\section*{Premises and conventions}

I describe a sputtered surface by its height $h(x,t)$, with $x$ horizontal, $h$ measured upward, the solid underneath, and no variation along the second horizontal direction. Subscripts $x$, $t$ and $\xi$ denote partial derivatives, and a prime denotes the derivative of a function of one variable. The slope is $p=h_x$ and the signed tilt is $\theta=\arctan p$, with $|\theta|<\pi/2$. A corner is a point at which the slope jumps. I derive the velocities of slopes and corners from five premises.

\begin{enumerate}
\item[(P1)] The beam is uniform, steady and directed vertically downward, with $J$ ions crossing unit horizontal area per unit time. Since the surface is a graph over $x$, no part of it shadows another, and the angle of incidence from the local normal is $|\theta|$.
\item[(P2)] The solid is homogeneous and arbitrarily deep, with $N$ atoms per unit volume. Each ion removes on average $Y(\theta)$ atoms at its point of impact. The yield $Y$ is even and twice continuously differentiable.
\item[(P3)] Nothing else moves the surface: the model contains no redeposition, no sputtering by reflected ions, no diffusion or flow, and no volume of implanted ions.
\item[(P4)] The height is continuous and piecewise twice continuously differentiable, and the slope has a finite limit on each side of a corner.
\item[(P5)] A corner persists when its jump is the limit, for $\varepsilon\to0^+$, of a steadily travelling slope profile of the erosion equation with a smoothing term $\varepsilon h_{xx}$ added. I reject corners that fail this test.
\end{enumerate}

\section*{The erosion equation}

I take a strip of horizontal width $dx$ and length $L$. By (P1) it receives $JL\,dx\,dt$ ions in the time $dt$, and by (P2) it loses $JYL\,dx\,dt$ atoms. By (P3) this number equals $N$ times the lost volume $-h_t L\,dx\,dt$. Therefore
\begin{equation}
h_t=-R(p),\qquad R(p)=\frac{J}{N}\,Y(\arctan p).
\label{eq:erosion}
\end{equation}
The same equation follows along the normal. The flux per unit of inclined area is $J\cos\theta$, so the surface recedes along its normal at the speed $(J/N)Y\cos\theta$. A normal displacement lowers the surface at fixed $x$ by that displacement divided by $\cos\theta$, and the two cosines cancel. Because $Y$ is even, $R$ is even and $R'(0)=0$. I write $R_0=R(0)$.

\section*{Motion of a smooth slope}

Where the surface is smooth I differentiate \eqref{eq:erosion} with respect to $x$ and use $h_{tx}=p_t$:
\begin{equation}
p_t+R'(p)\,p_x=0.
\label{eq:slope}
\end{equation}
Along any path $x(t)$ the slope changes at the rate $dp/dt=p_t+p_x\,dx/dt$. By \eqref{eq:slope} this rate vanishes on a path with $dx/dt=R'(p)$, which I call a characteristic. The height on that path changes at the rate $dh/dt=h_t+p\,dx/dt$. A point of given slope thus moves with the velocity components
\begin{equation}
\frac{dx}{dt}=R'(p),\qquad \frac{dh}{dt}=p\,R'(p)-R(p).
\label{eq:char}
\end{equation}
Both are constant because $p$ is constant, so each characteristic is a straight line. With $d\theta/dp=\cos^2\theta$ they become
\begin{equation}
\frac{dx}{dt}=\frac{J}{N}\,Y'(\theta)\cos^2\theta,\qquad
\frac{dh}{dt}=\frac{J}{N}\left[Y'(\theta)\sin\theta\cos\theta-Y(\theta)\right].
\end{equation}
A slope at which $Y$ is stationary therefore moves straight down.

For a smooth initial profile $h_0(\xi)$ with slope $p_0(\xi)=h_0'(\xi)$, I integrate \eqref{eq:char} from the starting point $x=\xi$:
\begin{equation}
x=\xi+t\,R'(p_0),\qquad h=h_0(\xi)+t\left[p_0R'(p_0)-R(p_0)\right].
\label{eq:param}
\end{equation}
To verify that this curve solves \eqref{eq:erosion}, I differentiate at fixed $t$:
\begin{equation}
x_\xi=1+t\,R''(p_0)\,p_0',\qquad
h_\xi=p_0+t\,p_0R''(p_0)\,p_0'=p_0\,x_\xi .
\end{equation}
As long as $x_\xi>0$, the curve is a graph with slope $h_\xi/x_\xi=p_0$. Its rate of change at fixed $x$ is $dh/dt-p_0\,dx/dt=-R(p_0)$, as required.

The gradient of the slope is
\begin{equation}
p_x=\frac{p_0'}{x_\xi}=\frac{p_0'}{1+t\,R''(p_0)\,p_0'} .
\end{equation}
If $R''(p_0)p_0'$ is nowhere negative, then $x_\xi\ge1$ and the profile stays smooth. If instead $-R''(p_0)p_0'$ has a positive maximum, $p_x$ first diverges at
\begin{equation}
t_*=\frac{1}{\max_\xi\left[-R''(p_0)\,p_0'\right]} .
\end{equation}
After $t_*$ the map from $\xi$ to $x$ folds over, and characteristics with different slopes reach the same $x$. To continue the surface as a graph I need the law of motion of a corner.

\section*{Motion of a corner}

Let a corner lie at $x_c(t)$, with horizontal velocity $s=dx_c/dt$. I call the surface on its left $h_1$ and that on its right $h_2$, with limiting slopes $p_1$ and $p_2\ne p_1$. Continuity (P4) requires
\begin{equation}
h_1\bigl(x_c(t),t\bigr)=h_2\bigl(x_c(t),t\bigr).
\end{equation}
I differentiate this identity with respect to time and apply \eqref{eq:erosion} on each side:
\begin{equation}
-R(p_1)+p_1s=-R(p_2)+p_2s .
\end{equation}
Each side is the vertical velocity $w$ of the corner. Solving for $s$ and substituting back, I obtain
\begin{equation}
s=\frac{R(p_2)-R(p_1)}{p_2-p_1},\qquad
w=\frac{p_1R(p_2)-p_2R(p_1)}{p_2-p_1}.
\label{eq:corner}
\end{equation}
I have not required straight faces, so \eqref{eq:corner} holds with the instantaneous slopes beside the corner. On the graph of $R$ against $p$, the horizontal velocity of a smooth slope is the gradient of the tangent, and that of a corner is the gradient of the chord. Equivalently, $s$ is the mean of $R'$ between $p_1$ and $p_2$, and it tends to $R'(p_1)$ as $p_2\to p_1$.

\section*{Which corners persist}

Equation \eqref{eq:corner} is symmetric in $p_1$ and $p_2$, so it does not distinguish a ridge ($p_1>p_2$) from a valley ($p_1<p_2$). I now apply (P5). Differentiating $h_t=-R(h_x)+\varepsilon h_{xx}$ gives $p_t+R'(p)p_x=\varepsilon p_{xx}$. I seek a profile $p=q(\zeta)$, with $\zeta=x-\sigma t$, that levels off at $p_1$ far to the left and at $p_2$ far to the right. It obeys $-\sigma q'+R'(q)q'=\varepsilon q''$, and one integration from the left gives
\begin{equation}
\varepsilon q'=G(q),\qquad G(q)=R(q)-R(p_1)-\sigma\,(q-p_1).
\end{equation}
Levelling off at $p_2$ requires $G(p_2)=0$. This gives $\sigma=s$, so $G$ is the height of the graph of $R$ above its chord. A solution of this first-order equation cannot cross a zero of $G$, and $q$ has to move from $p_1$ toward $p_2$. Hence
\begin{equation}
(p_2-p_1)\,G(q)>0\quad\text{for all $q$ strictly between $p_1$ and $p_2$.}
\label{eq:chord}
\end{equation}
Conversely, when \eqref{eq:chord} holds, $\zeta=\varepsilon\int dq/G(q)$ defines such a profile. The integral diverges at both ends, where $G$ vanishes at least linearly, so the profile covers the whole line. It depends on $\zeta/\varepsilon$ and shrinks to the jump as $\varepsilon\to0^+$.

If $R''>0$ between the two slopes, the graph lies below its chord and $G<0$. A ridge then persists and a valley is rejected. For a valley that starts at the origin I construct a solution without a corner by launching from that point one characteristic for each intermediate slope:
\begin{equation}
x=t\,R'(p),\qquad h=t\left[p\,R'(p)-R(p)\right],\qquad p_1\le p\le p_2 .
\label{eq:fan}
\end{equation}
In this fan $\partial x/\partial p=tR''>0$ and $\partial h/\partial p=p\,tR''$, so it is a graph with slope $p$. It satisfies \eqref{eq:erosion} by the argument used for \eqref{eq:param}. Since $h=px-tR(p)$ on it, its ends join the two receding faces with continuous height and slope.

\section*{Erosion of a step}

I start from a lower terrace $h=0$ for $x\le0$, a ramp $h=Px$ with $P>0$, and an upper terrace $h=H$ for $x\ge H/P$. I require $R''>0$ for $0\le p\le P$. The foot is a valley and opens into the fan \eqref{eq:fan}, whose left end stays at $x=0$ because $R'(0)=0$. The top edge is a ridge with $p_1=P$ and $p_2=0$, so by \eqref{eq:corner}
\begin{equation}
x_c=\frac{H}{P}+s_Pt,\qquad s_P=\frac{R(P)-R_0}{P}.
\end{equation}
The profile is
\begin{equation}
h(x,t)=
\begin{cases}
-R_0t, & x\le0,\\
px-R(p)\,t\ \text{ with } R'(p)=x/t, & 0\le x\le R'(P)\,t,\\
Px-R(P)\,t, & R'(P)\,t\le x\le x_c,\\
H-R_0t, & x\ge x_c .
\end{cases}
\end{equation}
Both terraces descend at $R_0$, so the step keeps its height $H$. The point of the fan with slope $p$ lies a height $tD(p)$ above the lower terrace, where
\begin{equation}
D(p)=p\,R'(p)-R(p)+R_0 .
\end{equation}
Since $D(0)=0$ and $D'=pR''$, the function $D$ is positive and increasing for $0<p\le P$. The right end of the fan gains on the corner at the rate $R'(P)-s_P=D(P)/P>0$. It closes the initial gap $H/P$, and so consumes the straight ramp, at
\begin{equation}
t_1=\frac{H}{D(P)}.
\label{eq:t1}
\end{equation}

After $t_1$ the fan meets the upper terrace directly, at a slope $p_c$ fixed by
\begin{equation}
t\,D(p_c)=H,\qquad x_c=t\,R'(p_c).
\label{eq:late}
\end{equation}
Differentiating the first relation gives $dp_c/dt=-D/(t\,p_cR'')<0$, so the step flattens. The second then gives
\begin{equation}
\frac{dx_c}{dt}=R'(p_c)+tR''(p_c)\frac{dp_c}{dt}
=R'(p_c)-\frac{D(p_c)}{p_c}=\frac{R(p_c)-R_0}{p_c},
\label{eq:latespeed}
\end{equation}
which is the chord law \eqref{eq:corner} for a corner with one curved face.

\section*{Numerical illustration}

I take a model of an SiO$_2$ step under 2~keV Xe$^+$, with $H=100$~nm, $P=1$ (a tilt of $45^\circ$) and $J=50$~nm$^{-2}$\,s$^{-1}$. The ion species and energy enter through the yield, for which I assume the form
\begin{equation}
Y(\theta)=Y_0\sec^2\theta\,\exp\left[-b\,(\sec\theta-1)\right].
\end{equation}
I assume $Y_0=1.5$ atoms per ion, $b=0.6$ and $N=70$ atoms per nm$^3$, so the numbers that follow belong to this model. With $u=\sec\theta=\sqrt{1+p^2}$, $du/dp=p/u$ and $R_0=JY_0/N$,
\begin{align}
R&=R_0\,u^2e^{-b(u-1)},\\
R'&=R_0\,p\,(2-bu)\,e^{-b(u-1)},\\
R''&=R_0\left[2-bu-b\left(u-\frac1u\right)(3-bu)\right]e^{-b(u-1)} .
\end{align}
On this step $1\le u\le\sqrt2$, so $0\le u-1/u\le1/\sqrt2$ and $0<3-bu\le3-b$. The square bracket is therefore at least $2-b\sqrt2-b(3-b)/\sqrt2=0.133$, and the requirement $R''>0$ is met.

The terraces descend at $R_0=1.07$~nm/s and the ramp at $R(P)=1.67$~nm/s. The right end of the fan travels horizontally at $R'(P)=0.962$~nm/s, while the top corner travels in the same direction at the smaller speed $s_P=0.600$~nm/s. After 120~s the terraces have dropped by 129~nm, the rounded foot reaches $x=115$~nm, and the corner has moved from $x=100$~nm to $x=172$~nm.

By \eqref{eq:t1} the straight ramp disappears at $t_1=276$~s. At $t=600$~s, equation \eqref{eq:late} gives $p_c=0.522$, a tilt of $27.6^\circ$, and places the corner at $x_c=411$~nm. By \eqref{eq:latespeed} its horizontal speed has then fallen to 0.366~nm/s.

The plot below shows the height above the descending lower terrace, $h+R_0t$, for the step with $H=100$~nm and $P=1$ at the start and after 120, 276 and 600~s. The foot opens into a rounded fan whose left end stays at $x=0$, while the top edge remains a sharp corner and travels to the right. Once the fan has consumed the straight ramp at $t_1$, the slope beside the corner falls, and the step goes on widening at constant height.

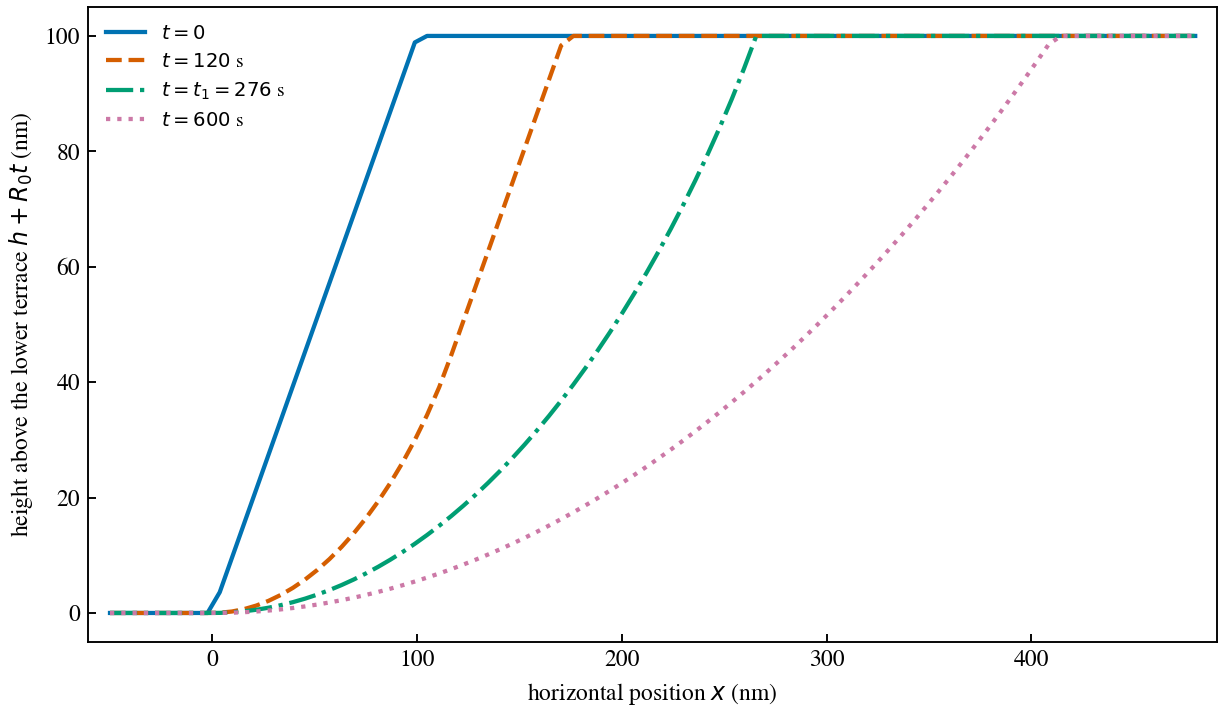

